# A Mach–Zehnder filter that tolerates a common width error

**Student:** A width error changes the effective index of a waveguide, and an unbalanced interferometer turns an index change into a wavelength shift. How can the filter stay in place when both arms come out too wide?

**Lecturer:** By making both arms gain the same phase. We need five premises.

1. Light of vacuum wavelength $\lambda$ propagates as $e^{i(knz-\omega t)}$, with $k=2\pi/\lambda$ and effective index $n$. Each arm carries its fundamental mode and no other, without loss or reflection.
2. Both couplers are lossless and split the power equally, whatever the wavelength and the width error.
3. Arm $j=1,2$ has a uniform section of length $L_j$ and width $w_j$. Bends and tapers are identical in the two arms, so their phases cancel in the difference.
4. Fabrication adds the same error $\epsilon$ to both widths and leaves lengths, thicknesses and material indices unchanged.
5. The effective indices $n_j$ are smooth functions of width and wavelength.

Define the width sensitivity and the group index of each arm:

$$s_j=\frac{\partial n_j}{\partial w},\qquad n_{gj}=n_j-\lambda\frac{\partial n_j}{\partial\lambda}.$$

## The drift of a peak

**Student:** First show me which combination of these the output depends on.

**Lecturer:** Send unit amplitude into the first port, and let each coupler give the crossing wave a factor $i$. With $\phi_j=kn_jL_j$ the output amplitudes are

$$\frac12\begin{pmatrix}1&i\\ i&1\end{pmatrix}\begin{pmatrix}e^{i\phi_1}&0\\0&e^{i\phi_2}\end{pmatrix}\begin{pmatrix}1&i\\ i&1\end{pmatrix}\begin{pmatrix}1\\0\end{pmatrix}=\frac12\begin{pmatrix}e^{i\phi_1}-e^{i\phi_2}\\ i\,(e^{i\phi_1}+e^{i\phi_2})\end{pmatrix}.$$

The squared modulus of the second entry is the transmission to the cross port,

$$T=\cos^2\frac{\pi D}{\lambda},\qquad D=n_2L_2-n_1L_1. \tag{1}$$

Peaks lie where $D(\lambda,\epsilon)=m\lambda$, with $m$ an integer. At fixed wavelength the phase difference $kD$ drifts at the rate $kS$, where

$$S=\frac{\partial D}{\partial\epsilon}=L_2s_2-L_1s_1.$$

**Student:** Then the peak moves at the rate $S/m$. Where would a group index come in?

**Lecturer:** You have held $D$ fixed against wavelength while the peak moves. Differentiate the peak condition in full:

$$S\,d\epsilon+\frac{\partial D}{\partial\lambda}\,d\lambda=m\,d\lambda=\frac{D}{\lambda}\,d\lambda .$$

Collecting the terms in $d\lambda$ brings in the group path difference

$$G=D-\lambda\frac{\partial D}{\partial\lambda}=n_{g2}L_2-n_{g1}L_1 .$$

For $G\neq0$ the implicit function theorem makes the peak wavelength a smooth function of $\epsilon$, with

$$\frac{d\lambda}{d\epsilon}=\frac{\lambda S}{G}. \tag{2}$$

The first-order drifts of phase and peak therefore vanish together when $S=0$, that is, when

$$\boxed{L_1\frac{\partial n_1}{\partial w}=L_2\frac{\partial n_2}{\partial w}} \tag{3}$$

at the design wavelength $\lambda_0$ and the nominal widths.

## The free spectral range

**Student:** That looks like balancing the interferometer under another name. If the arms respond alike, why is there still a filter?

**Lecturer:** They respond alike to width. For the response to wavelength, put $\nu=1/\lambda$. Then

$$\frac{d(\nu D)}{d\nu}=D-\lambda\frac{\partial D}{\partial\lambda}=G.$$

Where $G$ keeps its sign, $\nu D$ changes by one between adjacent peaks $\lambda_a<\lambda_b$. The mean value theorem gives $|G(\lambda_*)|\,(1/\lambda_a-1/\lambda_b)=1$ at some $\lambda_*$ between them, so $\lambda_b-\lambda_a=\lambda_a\lambda_b/|G(\lambda_*)|$. For a spacing small compared with $\lambda$, and with $G$ taken as constant across it, the free spectral range is

$$\boxed{\mathrm{FSR}=\frac{\lambda^2}{|n_{g1}L_1-n_{g2}L_2|}} \tag{4}$$

We need $S=0$ with $G\neq0$.

**Student:** Try equal widths. Then $s_1=s_2$, condition (3) forces $L_1=L_2$, and $G$ vanishes.

**Lecturer:** Correct, for any nonzero sensitivity. If you keep equal widths and unbalance the lengths, $L_2-L_1$ cancels from (2):

$$\frac{d\lambda}{d\epsilon}=\frac{\lambda s}{n_g}. \tag{5}$$

No choice of lengths removes that drift. So take different widths, with both $s_j>0$, and call the common value in (3) $K$, a pure number. Then $L_j=K/s_j$, and

$$D=KA,\quad A=\frac{n_2}{s_2}-\frac{n_1}{s_1};\qquad G=KB,\quad B=\frac{n_{g2}}{s_2}-\frac{n_{g1}}{s_1}.$$

The fringes survive if $B\neq0$, which means that the two guides have different values of the drift (5).

**Student:** You have two lengths and three demands: no drift, a given spacing and a peak at $\lambda_0$.

**Lecturer:** The order $m$ is a third variable, though a discrete one. Take $A>0$ and $B>0$, as holds in the example below. The peak condition $KA=m\lambda_0$ fixes the lengths, and (4) then fixes the spacing:

$$K=\frac{m\lambda_0}{A},\qquad L_j=\frac{K}{s_j},\qquad \mathrm{FSR}=\frac{\lambda_0A}{mB}. \tag{6}$$

Choose $m$ as the integer nearest to $\lambda_0A/(B\,\mathrm{FSR}_{\rm target})$. Two demands are met, and the spacing takes up the rounding.

## What remains

**Student:** You have cancelled one derivative at one wavelength. Doesn't a finite error still move the peak?

**Lecturer:** At second order. Define $\rho_j=s_j^{-1}\,\partial s_j/\partial w$, so that $\partial^2D/\partial\epsilon^2=K(\rho_2-\rho_1)$. Differentiate $D=m\lambda$ twice along the peak. Every term containing $d\lambda/d\epsilon$ vanishes at the design point, which leaves

$$K(\rho_2-\rho_1)-\frac{G}{\lambda_0}\frac{d^2\lambda}{d\epsilon^2}=0.$$

The leading shift is thus

$$\Delta\lambda=\frac{\lambda_0(\rho_2-\rho_1)}{2B}\,\epsilon^2. \tag{7}$$

It has the same sign for arms that are too wide and too narrow, and it does not depend on $m$.

**Student:** And the neighbouring peaks?

**Lecturer:** The definition of $G$ gives $\partial G/\partial\epsilon=S-\lambda\,\partial S/\partial\lambda$. Since $S(\lambda_0)=0$, to first order in the detuning $S=-(\lambda-\lambda_0)\lambda_0^{-1}\,\partial G/\partial\epsilon$. By (2), and to the same order, a peak at $\lambda$ drifts at the rate

$$\frac{d\lambda}{d\epsilon}=-\frac{\lambda-\lambda_0}{G}\frac{\partial G}{\partial\epsilon}. \tag{8}$$

The comb of peaks stretches or shrinks about the one at $\lambda_0$.

**Student:** All of this rests on premise 4. Suppose the two errors differ.

**Lecturer:** Let them be $\epsilon-\eta/2$ in arm 1 and $\epsilon+\eta/2$ in arm 2. To first order $D$ changes by $K(\epsilon+\eta/2)-K(\epsilon-\eta/2)=K\eta$. The step that gave (2) converts this into

$$\Delta\lambda=\frac{\lambda_0}{B}\,\eta. \tag{9}$$

A differential error acts at first order.

## A model for the arms

**Student:** You assumed positive sensitivities and have not calculated any.

**Lecturer:** Model each arm as a symmetric slab, uniform in $y$, with core index $n_{\rm co}$ for $|x|<w/2$ and a lower cladding index $n_{\rm cl}$ outside. Both indices are independent of wavelength, and the electric field points along $y$. The fundamental solution of the wave equation varies as $\cos\kappa x$ inside and $e^{-\gamma|x|}$ outside, where

$$\kappa=k\sqrt{n_{\rm co}^2-n^2},\qquad \gamma=k\sqrt{n^2-n_{\rm cl}^2}.$$

Continuity of the field and its slope at the walls gives $\kappa\tan(\kappa w/2)=\gamma$, or

$$\kappa w=2\arctan\frac{\gamma}{\kappa}. \tag{10}$$

As $n$ rises from $n_{\rm cl}$ to $n_{\rm co}$, the left side falls to zero and the right side rises from zero, so there is one root.

At fixed $k$ we have $d\kappa=-k^2n\,dn/\kappa$ and $d\gamma=k^2n\,dn/\gamma$. The differential of (10) is then

$$\kappa\,dw-\frac{wk^2n}{\kappa}\,dn=\frac{2k^2n}{\kappa\gamma}\,dn,$$

and so

$$s=\frac{\kappa^2}{k^2nW}>0,\qquad W=w+\frac{2}{\gamma}. \tag{11}$$

For $\rho$, take the logarithmic derivative of (11). The same differentials give $\partial\ln\kappa^2/\partial w=-2/W$ and $\partial W/\partial w=1-2\kappa^2/(\gamma^3W)$, hence

$$\rho=-\frac3W+\frac{2\kappa^2}{\gamma^3W^2}-\frac{s}{n}. \tag{12}$$

**Student:** With no material dispersion, isn't the group index just $n$?

**Lecturer:** No. Equation (10) contains width and wavelength through the ratio $w/\lambda$, so $\lambda\,\partial n/\partial\lambda=-ws$ and

$$n_g=n+ws. \tag{13}$$

It follows that $\partial n_g/\partial w=s(2+w\rho)$, and the derivative needed in (8) is $\partial G/\partial\epsilon=K(w_2\rho_2-w_1\rho_1)$.

## Numerical illustration

**Student:** Then give me lengths for a silicon nitride filter.

**Lecturer:** Take widths of 0.8 µm and 1.5 µm, a peak at 1550 nm and a target spacing of 10 nm. Represent the nitride film by an assumed slab core index of 1.7 and its surroundings by an assumed cladding index of 1.45. The results belong to this model. Equations (10) to (13) give:

| Quantity | Arm 1 | Arm 2 |
|---|---|---|
| $w$ (µm) | 0.8 | 1.5 |
| $n$ | 1.6074 | 1.6584 |
| $n_g$ | 1.7083 | 1.7182 |
| $s$ (1/µm) | 0.1261 | 0.03985 |
| $\rho$ (1/µm) | −1.865 | −1.414 |

Thus $A$ is 28.87 µm and $B$ is 29.57 µm. The nearest order is 151, for which $K$ is 8.108. By (6), $L_1$ is 64.30 µm, $L_2$ is 203.45 µm, and the free spectral range is 10.02 nm. The narrow arm is the more sensitive one and is therefore the shorter.

**Student:** Now make both arms 20 nm too wide.

**Lecturer:** By (5), a filter with two narrow arms shifts at first order by 2.29 nm, and one with two wide arms by 0.719 nm. For our design, (7) gives 4.73 pm. Solving (10) and the peak condition again at the enlarged widths gives 4.64 pm, smaller than the shift of the wide-armed filter by a factor of 155. By (8), the next peak on the long-wavelength side has a first-order drift of 4.26 pm.

**Student:** And if the errors of the two arms differ by 1 nm?

**Lecturer:** Then (9) gives 52.4 pm. In this model, that difference between the arms moves the peak farther than the whole common error of 20 nm.

How large must the common error be to move the peak as far as this differential error does? The plot shows the shift of the peak at 1550 nm against $\epsilon$ on logarithmic axes, for nominal widths of 0.8 µm and 1.5 µm: the equal-width filters follow (5) with slope one, while our design lies far below them and stays close to (7), with slope two. It reaches the horizontal line, the shift for $\eta$ = 1 nm, only at a common error that (7) puts at about 67 nm.

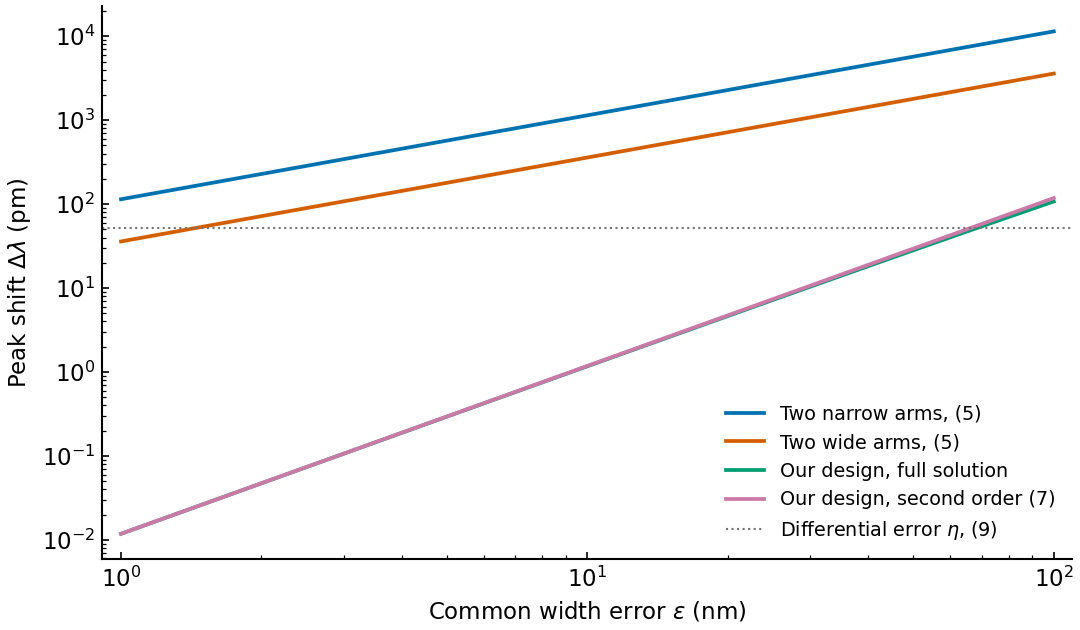

